# Variance of a bridge-defect count from partial review

An inspection after etch lists $N$ defects in a fixed area. An electron microscope reviews some of them and decides for each whether it is a bridge. The bridge fraction found in review, multiplied by $N$, estimates the number of bridges in the area. This guide derives the relative variance of that estimate and then asks how much of it further review can remove.

Work with paper at hand. At each **Predict** line, write down your answer before reading on.

## 1. Premises and conventions

1. **Total.** $N$ is a Poisson variable with mean $L>0$, so $p_n=P(N=n)=e^{-L}L^n/n!$.
2. **Types.** Given $N$, each listed defect is a bridge with probability $q$, independently of the others, where $0<q<1$.
3. **Selection.** A whole number $m\ge 1$ is fixed before inspection. The number reviewed is $M=\min(m,N)$, and these $M$ defects are drawn at random without replacement, without regard to type.
4. **Classification.** Review assigns the correct type to each defect it examines.

Let $X$ be the number of bridges among the $M$ reviewed defects. The found fraction is $\hat q=X/M$, and the estimated bridge count is

$$Y=N\hat q=\frac{N X}{M}\quad (N\ge 1),\qquad Y=0\quad (N=0).$$

The true number of bridges on the list is called $K$. Relative variance means variance divided by the square of the mean. At $N=0$ the expression $N^2/M$ is read as 0.

The minimum in premise 3 is needed because a Poisson total falls below any fixed $m\ge1$ with positive probability. When it does, the whole list is reviewed.

## 2. The reviewed sample, with the total held fixed

**Predict:** With $N$ known, is the variance of $X$ equal to $Mq(1-q)$, or does drawing without replacement reduce it?

The answer depends on what is held fixed. Here $N$ is fixed and $K$ is not. By premise 2 the types on the list are independent, each a bridge with probability $q$. By premise 3 the selection ignores type. Whichever $M$ positions are chosen, their types are therefore $M$ independent trials with success probability $q$. Hence $X$ is binomial given $N$:

$$E[X\mid N]=Mq,\qquad \operatorname{Var}(X\mid N)=Mq(1-q).$$

A reduction for drawing without replacement appears when $K$ is held fixed as well. Section 6 uses that second view.

For $N\ge1$, multiplying $X$ by $N/M$ multiplies its mean by $N/M$ and its variance by $N^2/M^2$:

$$E[Y\mid N]=qN,\qquad \operatorname{Var}(Y\mid N)=\frac{N^2}{M^2}\,Mq(1-q)=q(1-q)\frac{N^2}{M}.$$

Both formulas also hold at $N=0$, where $Y=0$ and both right-hand sides vanish. Averaging the first over $N$ gives $E[Y]=qL$, so the estimate is unbiased for the mean bridge count.

## 3. Letting the total vary

**Predict:** Two sources of scatter are present, the review and the total. Which theorem adds them without a covariance term?

The law of total variance does so. It applies because $Y$ has a finite second moment: $0\le Y\le N$, and a Poisson variable has a finite second moment. It states

$$\operatorname{Var}(Y)=E\big[\operatorname{Var}(Y\mid N)\big]+\operatorname{Var}\big(E[Y\mid N]\big).$$

Insert the results of Section 2. The second part is $\operatorname{Var}(qN)=q^2L$, since a Poisson variable has variance $L$. Therefore

$$\operatorname{Var}(Y)=q(1-q)\,E\!\left[\frac{N^2}{M}\right]+q^2L.$$

Division by $(qL)^2$ gives the relative variance

$$V(m)=\frac1L+R(m),\qquad R(m)=\frac{1-q}{qL^2}\,E\!\left[\frac{N^2}{M}\right].$$

Call $1/L$ the count term and $R(m)$ the review term. What remains is one expectation.

## 4. The remaining expectation

**Predict:** If $M$ were equal to $m$ for every $N$, the expectation would be $E[N^2]/m$. For which totals must this be corrected, and in which direction?

The correction belongs to totals $N<m$. There $M=N$, so $N^2/M=N$, whereas $N^2/m$ is smaller for $N\ge1$. The difference is

$$N-\frac{N^2}{m}=N\left(1-\frac Nm\right)\ge 0 .$$

For $N\ge m$ there is no difference. Taking expectations,

$$E\!\left[\frac{N^2}{M}\right]=\frac{E[N^2]}{m}+D_m,\qquad D_m=\sum_{n=0}^{m-1}n\left(1-\frac nm\right)p_n .$$

The second moment follows from the factorial moment. In the sum below, the terms $n=0$ and $n=1$ vanish, and the factor $n(n-1)$ cancels against $n!$:

$$E[N(N-1)]=\sum_{n=2}^{\infty}e^{-L}\frac{L^n}{(n-2)!}=L^2 .$$

Since $E[N^2]=E[N(N-1)]+E[N]$, we have $E[N^2]=L^2+L$. Substitution into $R(m)$ yields the complete result:

$$\boxed{V(m)=\frac1L+\frac{(1-q)(1+1/L)}{q\,m}+\frac{1-q}{q}\,\frac{D_m}{L^2}}$$

## 5. The short form and its error

The first two terms form a planning formula that needs no sum:

$$\boxed{V_0(m)=\frac1L+\frac{(1-q)(1+1/L)}{q\,m}}$$

**Predict:** Does $V_0$ overstate or understate the relative variance?

Every term of $D_m$ is nonnegative, so $V_0(m)\le V(m)$. An upper bound comes from completing the square:

$$n\left(1-\frac nm\right)=\frac m4-\frac1m\left(n-\frac m2\right)^2\le\frac m4 .$$

Summing over $n<m$ with weights $p_n$ gives $D_m\le \tfrac m4P(N<m)$. The two results together are

$$0\le V(m)-V_0(m)\le\frac{1-q}{q}\,\frac{m\,P(N<m)}{4L^2}.$$

The short form thus rests on the planned review size seldom exceeding the total. The bound turns the probability of that event into an error in the relative variance.

The factor $1+1/L$ in the review term also has a clear origin. The error of the found fraction is multiplied by the actual total, so the mean square $L^2+L$ enters in place of $L^2$. Expanding the product below recovers $V_0$:

$$1+V_0(m)=\left(1+\frac1L\right)\left(1+\frac{1-q}{qm}\right).$$

## 6. What complete review leaves behind

**Predict:** If every listed defect is reviewed, does the relative variance fall to the count term $1/L$?

It does not. With complete review $M=N$, so $Y=K$ and $E[N^2/M]=E[N]=L$. The variance formula of Section 3 becomes

$$\operatorname{Var}(K)=q(1-q)L+q^2L=qL,$$

and the relative variance is $1/(qL)$. This exceeds $1/L$ because $q<1$. The reason is that the number of bridges itself varies from one area to the next, even when each bridge is identified.

The part that review can remove is the error of $Y$ about the actual count $K$. Hold both $N\ge1$ and $K$ fixed. Each reviewed defect is then a bridge with probability $K/N$, so $E[X\mid N,K]=MK/N$ and

$$E[Y\mid N,K]=K .$$

This also holds at $N=0$. The error $Y-K$ therefore has mean zero for every pair $(N,K)$ and is uncorrelated with $K$. Variances add:

$$\operatorname{Var}(Y)=\operatorname{Var}(K)+E\big[(Y-K)^2\big].$$

Subtracting $\operatorname{Var}(K)=qL$ from the result of Section 3 gives

$$E\big[(Y-K)^2\big]=q(1-q)\,E\!\left[\frac{N^2}{M}-N\right]=q(1-q)\,E\!\left[\frac{N(N-M)}{M}\right].$$

Here is the reduction for drawing without replacement: the factor $N-M$ vanishes when the list is fully reviewed. Because $N>m$ has positive probability for each finite $m$, the expectation is positive, and

$$V(m)>\frac1{qL}\qquad\text{for every finite }m .$$

As $m$ grows, $N^2/M$ decreases towards $N$ and stays below $N^2$, which has a finite mean. Dominated convergence then gives $V(m)\to1/(qL)$. This limit is called the floor.

## 7. When does the review term stop being the larger one?

A natural planning rule compares the two terms of $V_0$. Setting them equal,

$$\frac{(1-q)(1+1/L)}{q\,m}=\frac1L\quad\Longrightarrow\quad m_e=\frac{(1-q)(L+1)}{q}.$$

**Predict:** Suppose one defect in four is a bridge. Can a review reach $m_e$?

For $q=\tfrac14$ the formula gives $m_e=3(L+1)$, more than three times the mean total. A typical list does not hold that many defects. The complete review term settles the matter for every $q$.

Since $M\le N$, we have $N^2/M\ge N$, with strict inequality when $N>m$. Therefore

$$R(m)>\frac{1-q}{qL}.$$

Two cases follow.

- **If $q\le\tfrac12$,** then $(1-q)/q\ge1$, so $R(m)>1/L$ for every $m$. The review term is the larger one however many defects are reviewed.
- **If $q>\tfrac12$,** then $R(m)$ tends to $(1-q)/(qL)$, which is below $1/L$. From some review size on, the count term is the larger one. This size is not below $m_e$, because $R(m)$ is at least the review term of $V_0$.

For a minority defect type, equality of the two terms therefore gives no stopping point.

## 8. A stopping point that can be reached

**Predict:** Which quantity should replace $1/L$ as the yardstick for further review?

Section 6 supplies it: the floor $1/(qL)$, which no amount of review can undercut. Subtract it from the short form:

$$V_0(m)-\frac1{qL}=\frac{1-q}{q}\left[\frac{1+1/L}{m}-\frac1L\right]=\frac{(1-q)(L+1-m)}{q\,L\,m}.$$

The first equality uses $\frac1L-\frac1{qL}=-\frac{1-q}{qL}$. The second puts the bracket over the common denominator $Lm$.

Now ask when this removable part has shrunk to the size of the floor. The condition is

$$\frac{(1-q)(L+1-m)}{m}=1 .$$

Multiplying by $m$ and collecting the terms in $m$ gives $(2-q)m=(1-q)(L+1)$, so

$$\boxed{m_h=\frac{(1-q)(L+1)}{2-q}}$$

At $m_h$ the short form equals $2/(qL)$, twice the floor. Since $(1-q)/(2-q)<\tfrac12$ for $q>0$, this point lies below half of $L+1$ for every bridge fraction. Where the remainder of Section 5 can be dropped, review beyond $m_h$ can lower the relative variance by less than a factor of 2.

**Predict:** How does the gain from one more reviewed defect depend on $m$?

From the short form,

$$V_0(m)-V_0(m+1)=\frac{(1-q)(1+1/L)}{q}\left[\frac1m-\frac1{m+1}\right]=\frac{(1-q)(1+1/L)}{q\,m(m+1)} .$$

The gain falls with the product $m(m+1)$. Once $m$ is past $m_h$, more than half of the relative variance in the short form belongs to the floor. Lowering the floor at given $q$ requires a larger $L$.

## 9. Numerical illustration: bridges after etch

Take a model layer of etched lines. The assumed mean total is $L=100$ defects in the inspected area, and the assumed bridge fraction is $q=0.2$. The mean bridge count is then $qL=20$. The first plan sends $m=25$ defects to the electron microscope.

**Predict:** Which term of $V_0$ is larger for this plan?

Since $m=25$ is below the point of equal terms, $m_e=404$, it is the review term. The count term is $1/L=0.0100$, and the review term of the short form is

$$\frac{(1-q)(1+1/L)}{q\,m}=0.162.$$

Their sum is $V_0=0.172$. The corresponding relative standard deviation is $\sqrt{V_0}=0.414$, or 41.4 % of the mean bridge count.

The point of equal terms lies above the mean total. The reachable stopping point is $m_h=44.9$, so the second plan takes the next whole number, $m=45$. A third plan sets $m$ equal to the mean total. The table gives the short form, the remainder $V-V_0$ from the sum $D_m$, and the complete result.

| Planned $m$ | $V_0$ | $V-V_0$ | $V$ | $\sqrt V$ |
|---:|---:|---:|---:|---:|
| 25 | 0.172 | 3.8 × 10⁻²³ | 0.172 | 0.414 |
| 45 | 0.0998 | 1.6 × 10⁻¹³ | 0.0998 | 0.316 |
| 100 | 0.0504 | 0.0014 | 0.0518 | 0.228 |

The floor is $1/(qL)=0.0500$, with relative standard deviation 0.224. At $m=45$ the complete $V$ lies below twice this floor. For smaller $m$ it does not, because there $V\ge V_0>2/(qL)$.

The planned review size $m$ is varied in the plot, with $L=100$ and $q=0.2$ held fixed, to compare the complete $V$ with the short form $V_0$. The two curves fall together through twice the floor at $m_h$ and separate visibly only near the mean total. Beyond it $V$ levels off at the floor, whereas $V_0$ drops below it.

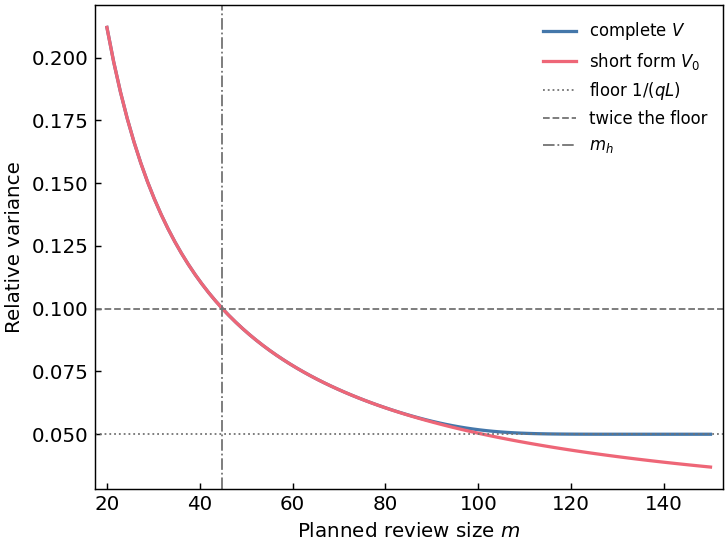

Going from the first plan to the second lowers $V$ by 0.00359 per additional planned review. Going from the second to the third lowers it by 8.72 × 10⁻⁴ per additional planned review, a smaller return. In this model, the plan with $m=45$ brings the relative standard deviation of the bridge count to 31.6 %, and complete review of every list would bring it to 22.4 %.